# Antenna charging current through a gate oxide

A conductor exposed to a plasma collects charge over its whole area and can pass it through the much smaller oxide area of a gate. The antenna ratio is

$$\mathrm{AR}=\frac{\text{conductor area exposed to the plasma}}{\text{gate oxide area}} .$$

Conventions: current is positive when it runs from the plasma into the antenna and on through the oxide to the substrate. $J_i$ is a current per exposed conductor area. $J$ is a current per gate area. The elementary charge is $e>0$. Cover each solution until you have answered its prediction question.

## Problem 1. What does the antenna collect?

The plasma potential is $V_p$. Ions deliver a current density $J_i$ that does not depend on the antenna potential $V$. Electrons are Maxwellian at temperature $T_e$, and they would deliver $J_{e0}>J_i$ at $V=V_p$. Find the net current density when the antenna sits a voltage $\Delta V$ below its local floating potential $V_f$.

**Predict:** if $\Delta V$ grows without limit, does the current grow without limit too?

### Solution

For $V<V_p$, an electron arrives if its kinetic energy normal to the surface exceeds $e(V_p-V)$. In a flux-weighted Maxwellian the fraction above this threshold is $\exp[-e(V_p-V)/kT_e]$, so

$$J_{\rm net}=J_i-J_{e0}\,e^{-e(V_p-V)/kT_e}.$$

The floating potential is where this vanishes:

$$V_f=V_p-\frac{kT_e}{e}\ln\frac{J_{e0}}{J_i}.$$

Setting $V=V_f-\Delta V$ gives

$$J_{\rm net}=J_i\left[1-e^{-e\Delta V/kT_e}\right].$$

The current does not grow without limit. For $\Delta V>0$, the ion-collecting side, it stays below $J_i$.

For $\Delta V<0$ the antenna collects net electrons, with magnitude $J_i[e^{e|\Delta V|/kT_e}-1]$. This exceeds $J_i$ once $|\Delta V|>(kT_e/e)\ln 2$, which is reached below $V_p$ if $J_{e0}>2J_i$. The ceiling $J_i$ therefore belongs to the ion-collecting side, and the rest of the chain stays there.

## Problem 2. Where does the circuit settle?

The antenna and gate form one equipotential. The substrate is held at $V_s$, and $V_d=V_f-V_s>0$ is the driving voltage. All of the voltage between gate and substrate drops across a uniform oxide of thickness $t_{\rm ox}$. The oxide conducts by Fowler–Nordheim tunnelling,

$$J_{\rm FN}(E)=A E^2 e^{-B/E},\qquad E=\frac{V_{\rm ox}}{t_{\rm ox}} .$$

Find the equation for $V_{\rm ox}$ in the steady state, and count its solutions.

**Predict:** as $V_{\rm ox}$ rises, what happens to the current the oxide accepts, and what happens to the current the antenna supplies?

### Solution

The gate potential is $V_f-\Delta V$, so

$$V_{\rm ox}=V_d-\Delta V .$$

The voltage that drives the oxide is thus taken away from the voltage that drives collection. Equating the current supplied per gate area with the current conducted gives the load line:

$$\mathrm{AR}\,J_i\left[1-e^{-e(V_d-V_{\rm ox})/kT_e}\right]=A\left(\frac{V_{\rm ox}}{t_{\rm ox}}\right)^2e^{-Bt_{\rm ox}/V_{\rm ox}} .$$

The left side falls to zero at $V_{\rm ox}=V_d$. The right side starts from zero and rises, because

$$\frac{dJ_{\rm FN}}{dE}=A(2E+B)e^{-B/E}>0 .$$

The curves cross once between $0$ and $V_d$.

Here the formula has been continued down to $V_{\rm ox}=0$ to count crossings. Its triangular barrier requires $eV_{\rm ox}$ to exceed the barrier height, a condition to check at each crossing used.

## Problem 3. Which side sets the stress?

Find two upper bounds on the steady current $J$, and the oxide thickness at which they are equal.

**Predict:** when the oxide is thinned at fixed $V_d$, which bound moves?

### Solution

The bracket in the load line is less than one, and $V_{\rm ox}<V_d$. Hence

$$J<\mathrm{AR}\,J_i\qquad\text{and}\qquad J<J_{\rm FN}(V_d/t_{\rm ox}) .$$

Thinning the oxide raises the second bound and leaves the first where it is. Call the stress *voltage-limited* when the second bound is the lower one, and *current-limited* when the first is.

To locate the border, invert the tunnelling law. With $u=B/(2E)$, the equation $J=AE^2e^{-B/E}$ becomes

$$u\,e^{u}=\frac B2\sqrt{\frac AJ},$$

so, with $W$ the principal branch of the Lambert function,

$$E(J)=\frac{B}{2\,W\!\left(\frac B2\sqrt{A/J}\right)} .$$

Let $E_{\rm sat}=E(\mathrm{AR}\,J_i)$. The bounds are equal at

$$t_c=\frac{V_d}{E_{\rm sat}} .$$

Oxides thicker than $t_c$ are voltage-limited, and thinner ones are current-limited.

For a thin oxide there is also a lower bound. Since $J<\mathrm{AR}\,J_i$, the field stays below $E_{\rm sat}$, so $V_{\rm ox}<E_{\rm sat}t_{\rm ox}$. For $t_{\rm ox}<t_c$ this gives

$$J>\mathrm{AR}\,J_i\left[1-e^{-e(V_d-E_{\rm sat}t_{\rm ox})/kT_e}\right].$$

## Problem 4. How large may the antenna be?

The steady current flows for an exposure time $\tau$. The oxide is taken to fail when the charge passed per gate area reaches $Q_{\rm bd}$. Find an antenna ratio that is safe whatever the values of $V_d$ and $t_{\rm ox}$, then the limit for one particular oxide.

**Predict:** will the second limit be higher or lower than the first?

### Solution

The charge obeys $J\tau<\mathrm{AR}\,J_i\tau$. It therefore stays below $Q_{\rm bd}$ for every ratio up to

$$\mathrm{AR}_{\max}=\frac{Q_{\rm bd}}{J_i\tau} .$$

This condition is sufficient for survival. To see whether it is necessary, fix the oxide. Failure at the end of the exposure requires $J=Q_{\rm bd}/\tau$, hence a field $E_b=E(Q_{\rm bd}/\tau)$ and an oxide voltage $E_bt_{\rm ox}$. If $E_bt_{\rm ox}<V_d$, the load line gives

$$\mathrm{AR}_{\rm lim}=\frac{\mathrm{AR}_{\max}}{1-e^{-e(V_d-E_bt_{\rm ox})/kT_e}} .$$

The denominator is less than one, so this limit is higher than $\mathrm{AR}_{\max}$. If $E_bt_{\rm ox}\ge V_d$, no antenna ratio reaches $Q_{\rm bd}$ within $\tau$, because the voltage bound holds the current below $Q_{\rm bd}/\tau$.

## Problem 5. A 10 nm gate with antenna ratio 1000

Apply the chain to a model SiO₂ gate of thickness 10 nm with AR = 1000. Then repeat it for a 5 nm oxide under the same antenna. All parameters in this table are assumed, and both oxides share them.

| Assumed parameter | Value |
|---|---|
| $J_i$ | 0.001 A/cm² |
| $kT_e$ | 3 eV |
| $V_d$ | 12 V |
| $A$ | 10⁻⁶ A/V² |
| $B$ | 25 V/nm |
| Barrier height | 3 eV |
| $Q_{\rm bd}$ | 10 C/cm² |
| $\tau$ | 20 s |

**Predict:** the antenna bound is $\mathrm{AR}\,J_i$ = 1.00 A/cm². Does the 10 nm oxide draw nearly all of it?

### Solution

**Find the regime.** The inverted tunnelling law gives $E_{\rm sat}$ = 1.32 V/nm, so $t_c$ = 9.11 nm. The 10 nm oxide is thicker than this and is voltage-limited. The thinner oxide is current-limited.

**Solve the load line.** Its numerical roots give:

| Quantity | 10 nm oxide | 5 nm oxide |
|---|---|---|
| $V_{\rm ox}$ (V) | 11.8 | 6.53 |
| $\Delta V$ (V) | 0.249 | 5.47 |
| $E$ (V/nm) | 1.18 | 1.31 |
| $J$ (A/cm²) | 0.0796 | 0.838 |
| $J/(\mathrm{AR}\,J_i)$ | 0.0796 | 0.838 |
| $J\tau$ (C/cm²) | 1.59 | 16.8 |

Both values of $eV_{\rm ox}$ exceed the assumed barrier height, as the tunnelling law requires. The 10 nm oxide draws less than a tenth of the antenna bound. The thinner oxide carries the lower voltage but the higher field and current.

Oxide thickness $t_{\rm ox}$ is varied in the plot of the steady current $J$ and its two upper bounds, with AR = 1000, $V_d$ = 12 V and the other parameters of the table held fixed. In thick oxides $J$ follows the voltage bound, and in thin ones it levels off towards the antenna bound. Around $t_c$, where the bounds cross, it passes smoothly from one to the other and stays below both.

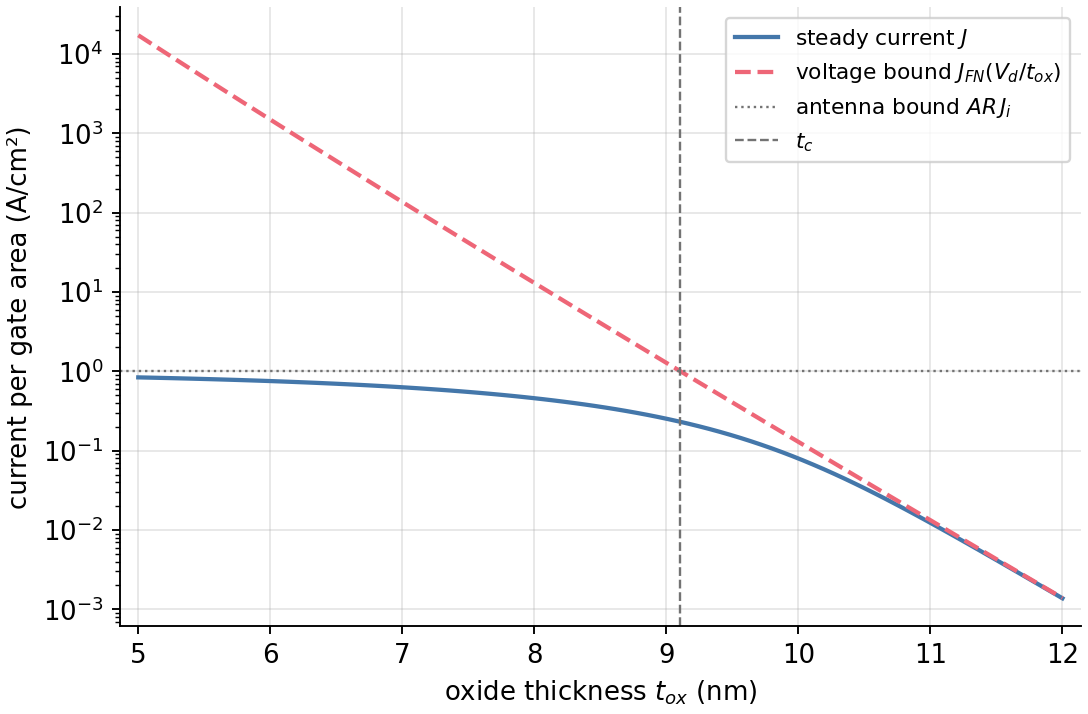

**Predict once more:** the general safe ratio is $\mathrm{AR}_{\max}$ = 500, which the antenna exceeds. Do both gates fail?

**Compare the charges.** The 10 nm gate passes less than $Q_{\rm bd}$ and survives in this model. To reach $Q_{\rm bd}$ in time it would need $E_b$ = 1.28 V/nm, or 12.8 V across the oxide, which is more than $V_d$ supplies. Enlarging the antenna at fixed $V_d$ therefore cannot make it fail within $\tau$ on the ion-collecting side.

The 5 nm gate passes more than $Q_{\rm bd}$ and fails. Its own limit is $\mathrm{AR}_{\rm lim}$ = 591, above $\mathrm{AR}_{\max}$ but below the actual ratio. At the same driving voltage, thinning the oxide has moved the stress from voltage-limited to current-limited and made the antenna ratio decide survival.